Erase saturation in a SONOS cell with a p+ polysilicon gate

Problem

A SONOS cell has, from the silicon channel upward, a tunnel oxide of thickness t_t = 4 nm, a nitride trapping layer of thickness t_n = 6 nm, a blocking oxide of thickness t_b = 6 nm and a p+ polysilicon gate. A negative gate voltage erases the cell: holes tunnel from the channel into the nitride and lower the threshold voltage. The same voltage makes electrons tunnel from the gate into the nitride, and these raise the threshold.

The following are assumed parameters of a model cell, so all numerical results belong to that model.

• The relative permittivities are ε_t = ε_b = ε_ox = 3.9 for the tunnel and blocking oxides and ε_n = 7.5 for the nitride.
• The stored charge is a sheet in the nitride, x_n = 3 nm above the tunnel oxide.
• The barrier for channel holes is Φ_h = 4.6 eV.
• The barrier for electrons in the gate conduction band is Φ_n = 3.1 eV. In the p+ gate this band is taken to be empty. Electrons leave from the valence band, which lies lower by a band gap of 1.1 eV, so their barrier is Φ_e = 4.2 eV.
• Both carriers have the tunnelling mass m = 0.3 m_0, where m_0 is the free-electron mass.

The stack is planar, injection is uniform over its area, and the sheet is the sole charge in the dielectrics. Every injected carrier is captured in the sheet, and stored carriers do not escape. Both current densities follow the Fowler-Nordheim law for a triangular barrier of fixed height Φ without image-force lowering,

J = A F² exp(−B/F),  A = q³/(16π²ħΦ).

Here F is the field in the oxide being crossed, q is the elementary charge, and exp(−B/F) is the WKB transmission of the barrier.

The erase drive V > 0 is the potential drop across the three dielectric layers, with the channel positive, and it is held constant during the pulse. It excludes the flat-band voltage and the band bending in channel and gate. The threshold V_T is measured from that of the uncharged cell. The cell starts at V_T0 = 3 V, and two drives are available, V_1 = 15 V and V_2 = 17 V.

(a) Show that the erase saturates, and derive the saturation level to exponential accuracy, that is, by equating the two tunnelling exponents.

(b) Evaluate this level for both drives.

(c) Repeat the calculation with the prefactors of the currents included.

(d) Find the time each drive needs to reach V_T = 2 V. Which drive reaches an erase target of 1.25 V?

(e) To exponential accuracy, find the effect of an n+ gate and, separately, of a blocking layer with an assumed ε_b = 5 and unchanged thickness, barrier and mass.

Solution

(a) The saturation level

Step 1. Fields and threshold

Count fields as positive from channel to gate. In a layer of relative permittivity ε and field F, define the equivalent oxide field E = εF/ε_ox. The displacement is continuous across an uncharged interface, so E has one value E_s between channel and sheet and another value E_g between sheet and gate. A layer of thickness t drops the voltage Ft = E ε_ox t/ε. The equivalent oxide distances of the sheet from the channel and from the gate are therefore

d_s = ε_ox [t_t/ε_t + x_n/ε_n],
d_g = ε_ox [(t_n − x_n)/ε_n + t_b/ε_b],  (1)

and their sum is d = d_s + d_g. For a sheet charge Q per unit area, the voltage sum and Gauss's law read

E_s d_s + E_g d_g = V,  E_g − E_s = Q/(ε_0 ε_ox),  (2)

where ε_0 is the vacuum permittivity.

At threshold the field at the channel has a fixed value, whatever the stored charge. With E_s fixed, adding Q raises E_g by Q/(ε_0 ε_ox) and lowers the gate potential by d_g times that amount. Hence

V_T = −Q/C_g,  C_g = ε_0 ε_ox/d_g.  (3)

Gauss's law becomes E_s − E_g = V_T/d_g, and solving it together with the voltage sum gives

E_s = (V + V_T)/d,  E_g = (V − V_T d_s/d_g)/d.  (4)

As the erase lowers V_T, the field that injects holes falls and the field that injects electrons rises.

Step 2. The two currents

At a depth x in the oxide the barrier height is Φ − qFx, which reaches zero at x = Φ/(qF). The WKB exponent, integrated between 0 and that depth, is

(2/ħ) ∫ √[2m(Φ − qFx)] dx = B/F,  B = 4√(2m) Φ^(3/2)/(3qħ).  (5)

The barrier is triangular if it ends inside the oxide. For the fields F_t in the tunnel oxide and F_b in the blocking oxide, this requires

F_t t_t > Φ_h/q,  F_b t_b > Φ_e/q.  (6)

Substituting F_t = E_s ε_ox/ε_t and F_b = E_g ε_ox/ε_b gives the magnitudes of the hole and electron current densities:

J_h = a_h E_s² exp(−β_h/E_s),  J_e = a_e E_g² exp(−β_e/E_g).  (7)

The constants are a_h = A_h (ε_ox/ε_t)² and β_h = B_h ε_t/ε_ox for holes, and a_e = A_e (ε_ox/ε_b)² and β_e = B_e ε_b/ε_ox for electrons.

Step 3. Why the erase stops

Holes add positive charge and electrons add negative charge, so dQ/dt = J_h − J_e. With (3),

C_g dV_T/dt = J_e − J_h.  (8)

By (4) and (7), J_h rises from zero as V_T increases from −V, while J_e falls and vanishes at V_T = V d_g/d_s. The two currents are thus equal at a single threshold, V_T,sat. Above it J_h is the larger and V_T falls; below it J_e is the larger and V_T rises. The cell tends to V_T,sat from either side. There both currents keep flowing, but the stored charge stays constant.

Step 4. Solving the balance

Introduce the field ratio ρ = E_s/E_g. The voltage sum in (2) and the relation V_T = d_g (E_s − E_g) give

E_g = V/(ρ d_s + d_g),  V_T = V (ρ − 1) d_g/(ρ d_s + d_g).  (9)

Now set J_h = J_e and take the logarithm:

ln(a_h ρ²/a_e) = β_h/E_s − β_e/E_g = (β_e/E_g)(r/ρ − 1),

where

r = β_h/β_e = B_h ε_t/(B_e ε_b).

Rearranging,

ρ = r/(1 + δ),  δ = (E_g/β_e) ln(a_h ρ²/a_e).  (10)

The quantity δ is the logarithm of the prefactor ratio divided by the electron tunnelling exponent. Exponential accuracy means setting δ = 0, so that ρ = r. Equation (9) then gives

V_T,sat = V (r − 1) d_g/(r d_s + d_g).  (11)

For r > 1 the balance requires a larger equivalent field on the channel side than on the gate side. The difference (r − 1)E_g must be supplied by stored negative charge. Both fields grow in proportion to V, so a stronger erase leaves more electrons in the nitride and saturates at a higher threshold. For r = 1 the erase ends at the uncharged state, and for r < 1 it ends at a negative threshold that deepens with V.

(b) Numbers for the p+ gate

From (1),

d_s = 4 nm + (3.9/7.5) × 3 nm = 5.56 nm,
d_g = (3.9/7.5) × 3.0 nm + 6 nm = 7.56 nm.

Then d = 13.12 nm and C_g = 4.57 × 10⁻⁷ F/cm². Equation (5) gives B_h = 36.91 V/nm and B_e = 32.20 V/nm. Since the masses are equal and so are the oxide permittivities,

r = (Φ_h/Φ_e)^(3/2) = 1.146.

The slope of the saturation level against drive is

V_T,sat/V = (0.146 × 7.56 nm)/(1.146 × 5.56 nm + 7.56 nm) = 0.0793.

Hence V_T,sat = 1.19 V for the drive of 15 V, and V_T,sat = 1.35 V for the drive of 17 V. Neither drive returns the cell to its uncharged state, and the stronger one stops 0.16 V higher.

(c) The balance with prefactors

The prefactors are a_h = 3.35 × 10⁻⁷ A/V² and a_e = 3.67 × 10⁻⁷ A/V². Inserting (4) into (7) and solving J_h = J_e numerically for V_T gives the values below. J_sat is the common value of the two current densities, and C_g V_T,sat/q is the net number of stored electrons per unit area.

Quantity | Drive 15 V | Drive 17 V
V_T,sat from (11), V | 1.19 | 1.35
V_T,sat with prefactors, V | 1.14 | 1.28
E_s, V/nm | 1.230 | 1.394
E_g, V/nm | 1.079 | 1.224
ρ | 1.140 | 1.139
δ | 0.0057 | 0.0064
J_sat, A/cm² | 4.7 × 10⁻⁶ | 2.0 × 10⁻⁴
Stored electrons, cm⁻² | 3.25 × 10¹² | 3.66 × 10¹²

At the weaker drive the electron exponent β_e/E_g is 29.8 and the logarithm in (10) is 0.17, so δ is below one percent. The threshold nevertheless lies 4.2 % below the estimate (11). The reason is that V_T contains the factor ρ − 1 = (r − 1) − ρδ, in which the correction competes with r − 1 = 0.146 instead of with r.

The rise with drive survives the prefactors. Let G = ln(J_h/J_e). Differentiating at fixed V_T, with (4) and (7), gives

∂G/∂V = [2(1/ρ − 1)/E_g + (β_e/E_g²)(r/ρ² − 1)]/d.  (12)

This is negative when ρ > 1 and ρ² > r, and both columns of the table meet these conditions. A higher drive then tips the balance toward the electrons. Since G increases with V_T, the balance is restored at a higher threshold.

It remains to check the conditions (6). During the erase F_t is smallest at saturation and F_b is smallest at the start. For the weaker drive these states give F_t t_t = 4.92 V, above Φ_h/q = 4.6 V, and F_b t_b = 5.85 V, above Φ_e/q = 4.2 V. The stronger drive gives 5.57 V and 6.77 V. Both barriers therefore stay triangular throughout either pulse.

(d) Erase time and the target

Separating variables in (8) gives the time needed to go from V_T0 to a level V_T above saturation:

t = C_g ∫ dU/[J_h(U) − J_e(U)],  (13)

where the threshold U runs from V_T to V_T0. Numerical integration down to 2 V gives 9.2 ms at a drive of 15 V and 0.44 ms at 17 V. Over this first part of the erase the stronger drive is faster by a factor of 21.

Near saturation, linearize (8) in V_T − V_T,sat. From (7), d(ln J)/dE = (2 + β/E)/E for each carrier. From (4), ∂E_s/∂V_T = 1/d and ∂E_g/∂V_T = −d_s/(d_g d). The remaining distance to saturation thus decays as exp(−t/τ), with

1/τ = J_sat [d_g (2 + β_h/E_s)/E_s + d_s (2 + β_e/E_g)/E_g]/(ε_0 ε_ox d).  (14)

The fields are those at saturation. The tabulated values give τ = 27 ms for the weaker drive and τ = 0.78 ms for the stronger one.

The target of 1.25 V lies between the two saturation levels, 1.14 V and 1.28 V. The weaker drive reaches it, after 57 ms according to (13). The stronger drive levels off above the target and does not reach it for any pulse length.

To find the limiting drive, hold V_T at the target and solve J_h = J_e for V. This gives V_max = 16.5 V, whereas (11) gives (1.25 V)/0.0793 = 15.8 V. At fixed positive V_T the ratio ρ exceeds 1 and falls as V rises, and at the target it still satisfies ρ² > r at V_2. By (12), G therefore decreases over the whole interval from V_1 to V_2. Within that interval, drives below V_max reach the target and drives above it do not.

The estimate (11) lies above the saturation level found with the prefactors, as the plot of both against the drive shows for the p+ gate with ε_b = 3.9. Both levels rise with V, but so slowly that their gap of about 0.06 V shifts the crossing of the 1.25 V target from 15.8 V to V_max = 16.5 V.

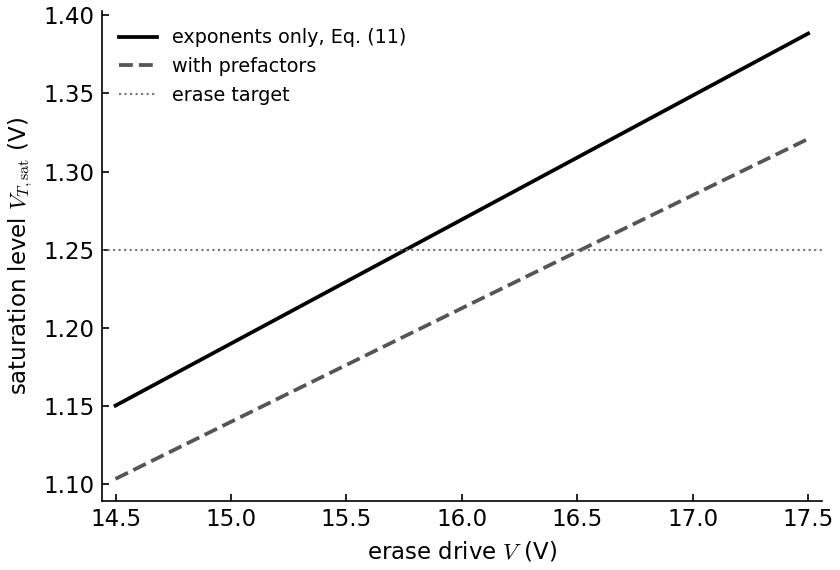

(e) Changing the gate or the blocking layer

In an n+ gate the electrons leave from the conduction band, so the barrier drops to Φ_n = 3.1 eV. The distances are unchanged, and r = (Φ_h/Φ_n)^(3/2) = 1.81.

With the p+ gate and ε_b = 5, a given E_g produces a smaller field F_b in the blocking layer. The ratio becomes r = 1.146 × 3.9/5 = 0.894, and (1) gives d_g = 6.24 nm.

Equation (11) yields the following saturation levels, at each of which the barriers are triangular.

Cell | r | V_T,sat at 15 V | V_T,sat at 17 V
n+ gate, ε_b = 3.9 | 1.81 | 5.20 V | 5.89 V
p+ gate, ε_b = 3.9 | 1.15 | 1.19 V | 1.35 V
p+ gate, ε_b = 5 | 0.894 | −0.885 V | −1.00 V

With the n+ gate both levels lie above the starting threshold of 3 V, so either pulse would raise the threshold instead of lowering it. The higher barrier of the p+ gate lowers the saturation level by 4.01 V at the weaker drive, but it leaves r above 1.

For the p+ gate, r passes through 1 at ε_b = ε_t B_h/B_e = 4.47. The blocking layer with ε_b = 5 lies beyond this value. That cell erases past the uncharged state, and a stronger drive takes it to a lower threshold.